# Steiner's law for an etched window

**Student:** A square window of side $L$ is etched by the same depth $d$ in every cycle. Why shouldn't every cycle remove the same area?

**Lecturer:** Because each cycle starts from a longer wall than the one before. Take a model film of amorphous silicon, of thickness $h$, between two inert layers, with a vertical-walled window opened through the upper layer and the film. In each cycle a dose of fluorine radicals modifies the silicon next to the wall, and a removal step takes the modified layer away. We assume:

1. The cycle is saturated and isotropic: it removes all silicon within a distance $d$ of the present hole, and nothing else.
2. The depth $d$ is the same along the whole wall, at every height and in every cycle. The walls then stay vertical, and "the hole" means its cross-section in the plane of the film.
3. The hole meets neither another hole nor the edge of the film.

Write $A_N$ and $P_N$ for the area and perimeter of the hole after $N$ cycles.

**Student:** But the shape changes as we go. Don't we have to follow the cycles one by one?

**Lecturer:** A point removed within $N$ cycles is joined to the initial hole by $N$ steps, each at most $d$ long. By the triangle inequality it lies within $Nd$ of that hole. Conversely, any point within $Nd$ is reached by cutting the straight segment from its nearest point of the hole into $N$ equal steps. So an initial hole $K$ becomes the set $K(r)$ of all points at a distance of at most $r=Nd$ from $K$.

**Student:** Then I get a square of side $L+2r$, with area $L^2+4Lr+4r^2$.

**Lecturer:** The corners of your square are $\sqrt2\,r$ from the window, so the etch has not reached them. Sort the removed points by their nearest point on the window. Those nearest to the inner part of a side fill four rectangles of size $L\times r$. Those nearest to a corner fill four quarter discs of radius $r$. The new wall consists of four straight segments and four quarter circles, so

$$A_N=L^2+4L\,Nd+\pi(Nd)^2,\qquad P_N=4L+2\pi Nd. \tag{1}$$

Your square overcounts by $(4-\pi)r^2$. The area removed in cycle $N$ is

$$\Delta A_N=A_N-A_{N-1}=4Ld+\pi d^2(2N-1). \tag{2}$$

The sides contribute the constant $4Ld$. The four corners together contribute a ring between the radii $(N-1)d$ and $Nd$, and that ring gains $2\pi d^2$ from one cycle to the next.

**Student:** That gain is of second order in $d$. How much can it amount to?

**Lecturer:** Take $L$ = 20 nm and an assumed depth $d$ = 0.5 nm per cycle. Equations (1) and (2) give these values for the model:

| $N$ | $A_N$ (nm²) | $P_N$ (nm) | $\Delta A_N$ (nm²) |
|---|---|---|---|
| 0 | 400.0 | 80.0 | – |
| 1 | 440.8 | 83.1 | 40.79 |
| 2 | 483.1 | 86.3 | 42.36 |
| 3 | 527.1 | 89.4 | 43.93 |
| 10 | 878.5 | 111.4 | 54.92 |
| 40 | 3256.6 | 205.7 | 102.05 |

The rise per cycle is $2\pi d^2$ = 1.57 nm², or 3.9 percent of the first cycle's removal, and it accumulates. By (2), $\Delta A_N\ge 2\Delta A_1$ once

$$N\ge\frac{2L}{\pi d}+\frac32,$$

which first holds in cycle 27.

The fluorine consumed rises in step. Take $h$ = 30 nm and an assumed density $n$ = 50 silicon atoms per nm³, and assume that each atom leaves as SiF₄. Cycle $N$ then carries off $4nh\,\Delta A_N$ fluorine atoms: 2.45 × 10⁵ in the first cycle, and $8\pi nhd^2$ = 9420 more in each cycle than in the one before.

**Student:** Your $\pi$ appeared because four right angles happen to make one disc. Why should a triangle give the same coefficient?

**Lecturer:** Take any convex polygon. Each outside point has a single nearest point in it: if there were two, their midpoint would belong to the polygon by convexity and would be nearer still. The removed region therefore splits without overlap into a rectangle on each side and a circular sector at each corner.

A side of length $\ell_i$ carries the area $\ell_i r$. At a corner the outward normal turns through the exterior angle $\theta_i$, so the sector has area $\theta_i r^2/2$ and arc length $\theta_i r$. In one circuit the normal turns once, so $\sum_i\theta_i=2\pi$, while $\sum_i\ell_i=P_0$. Adding the pieces gives the area and perimeter of $K(r)$:

$$A(r)=A_0+P_0r+\pi r^2,\qquad P(r)=P_0+2\pi r. \tag{3}$$

The square makes its disc from four sectors of angle $\pi/2$, the equilateral triangle from three of angle $2\pi/3$.

**Student:** An ellipse has neither straight sides nor corners, so that argument misses it.

**Lecturer:** Let $K$ be any bounded convex hole of nonzero area. Inscribe a convex polygon $Q$ so finely that every point of $K$ is within $\varepsilon$ of $Q$. Then

$$Q(r)\subseteq K(r)\subseteq Q(r+\varepsilon).$$

All three sets are convex, each being the Minkowski sum of a convex set and a disc. By the monotonicity theorem for nested convex sets, their perimeters are ordered in the same way as their areas. Equation (3) applies to the first and the last, and the gap between these bounds vanishes as $\varepsilon\to0$. At $r=0$ this shows that the area and perimeter of $Q$ tend to those of $K$. At $r>0$ it then gives (3) for $K$, which is Steiner's law. With $r=Nd$,

$$A_N=A_0+P_0Nd+\pi(Nd)^2,\qquad P_N=P_0+2\pi Nd, \tag{4}$$

$$\Delta A_N=P_0d+\pi d^2(2N-1),\qquad \Delta A_{N+1}-\Delta A_N=2\pi d^2. \tag{5}$$

Our square is the case $A_0=L^2$, $P_0=4L$.

**Student:** Surely the shape has to matter somewhere.

**Lecturer:** It enters the removal through $P_0$. Compare four holes of the same initial area $L^2$. The circle has $P_0=2\sqrt\pi\,L$, and the equilateral triangle has $P_0=6L/3^{1/4}$. An ellipse with axis ratio 2 has the semi-major axis $a=L\sqrt{2/\pi}$ and

$$P_0=4a\int_0^{\pi/2}\sqrt{1-\tfrac34\sin^2\varphi}\;d\varphi .$$

With the same $L$ and $d$ as before, (5) gives:

| Hole | $P_0$ (nm) | $\Delta A_1$ (nm²) | $\Delta A_2$ (nm²) | Rise (nm²) |
|---|---|---|---|---|
| Circle | 70.9 | 36.23 | 37.81 | 1.57 |
| Ellipse | 77.3 | 39.44 | 41.01 | 1.57 |
| Square | 80.0 | 40.79 | 42.36 | 1.57 |
| Triangle | 91.2 | 46.38 | 47.95 | 1.57 |

The shape sets the starting value, and $d$ sets the rise.

Compare the four holes cycle by cycle in the plot, where $\Delta A_N$ from (5) is drawn as a line through the whole values of $N$, for the same initial area $L^2$ with $L$ = 20 nm and $d$ = 0.5 nm. The lines are parallel, each rising by $2\pi d^2$ = 1.57 nm² per cycle. The triangle, with the longest initial wall, loses 10.1 nm² more than the circle in every cycle.

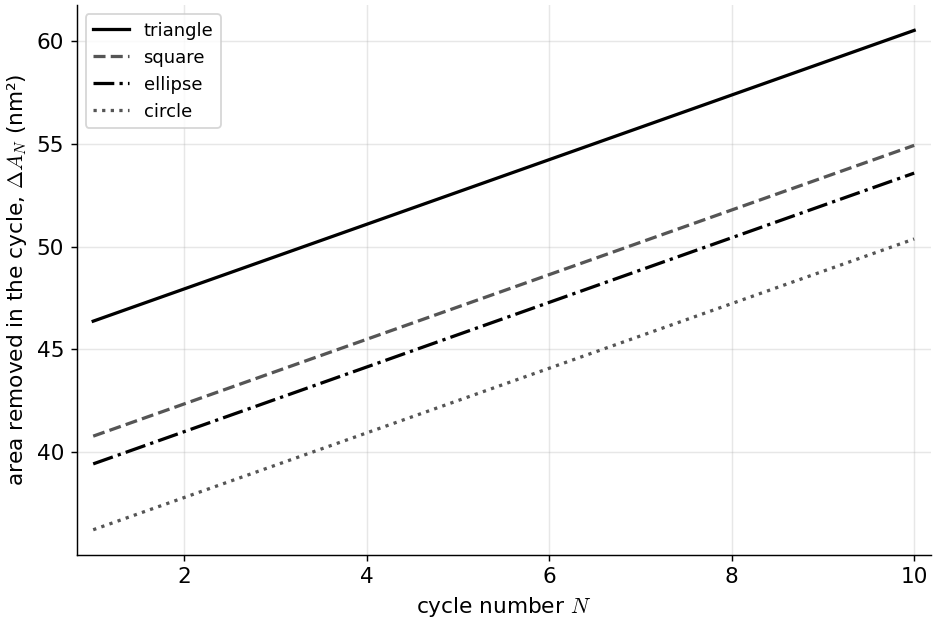

**Student:** If I saw the removal per cycle climbing, I would conclude that the etch was no longer saturated.

**Lecturer:** Our cycle is saturated by premise, and the removal climbs anyway. Equations (4) and (5) combine to

$$\Delta A_N=d\,\frac{P_{N-1}+P_N}{2},$$

so dividing by the mean perimeter during that cycle returns the constant $d$. Dividing by the initial perimeter instead would give our square an apparent depth of 1.28 nm in cycle 40, although the wall advances by 0.5 nm.

**Student:** The normal also makes one net turn around a polygon that is not convex. Do you need convexity at all?

**Lecturer:** Test it on our window with one quadrant, a square of side $L/2$, left filled with silicon. This notched hole has area $3L^2/4$ and perimeter $4L$, with five convex corners and one re-entrant corner. For $r\le L/2$ the convex corners add five quarter discs. At the re-entrant corner two rectangles overlap in a square of area $r^2$, which must be counted once, so

$$A(r)=\tfrac34L^2+4Lr+\left(\tfrac{5\pi}{4}-1\right)r^2 .$$

To recover (3), that corner would have to subtract a quarter disc, $\pi r^2/4$, and it subtracts the larger area $r^2$. While $(N+1)d\le L/2$, the rise from cycle $N$ to cycle $N+1$ is $(5\pi/2-2)d^2$ = 1.46 nm² instead of 1.57 nm². Convexity therefore cannot be dropped from the statement: under our three premises, the area removed per cycle rises by $2\pi d^2$ each cycle for every bounded convex hole.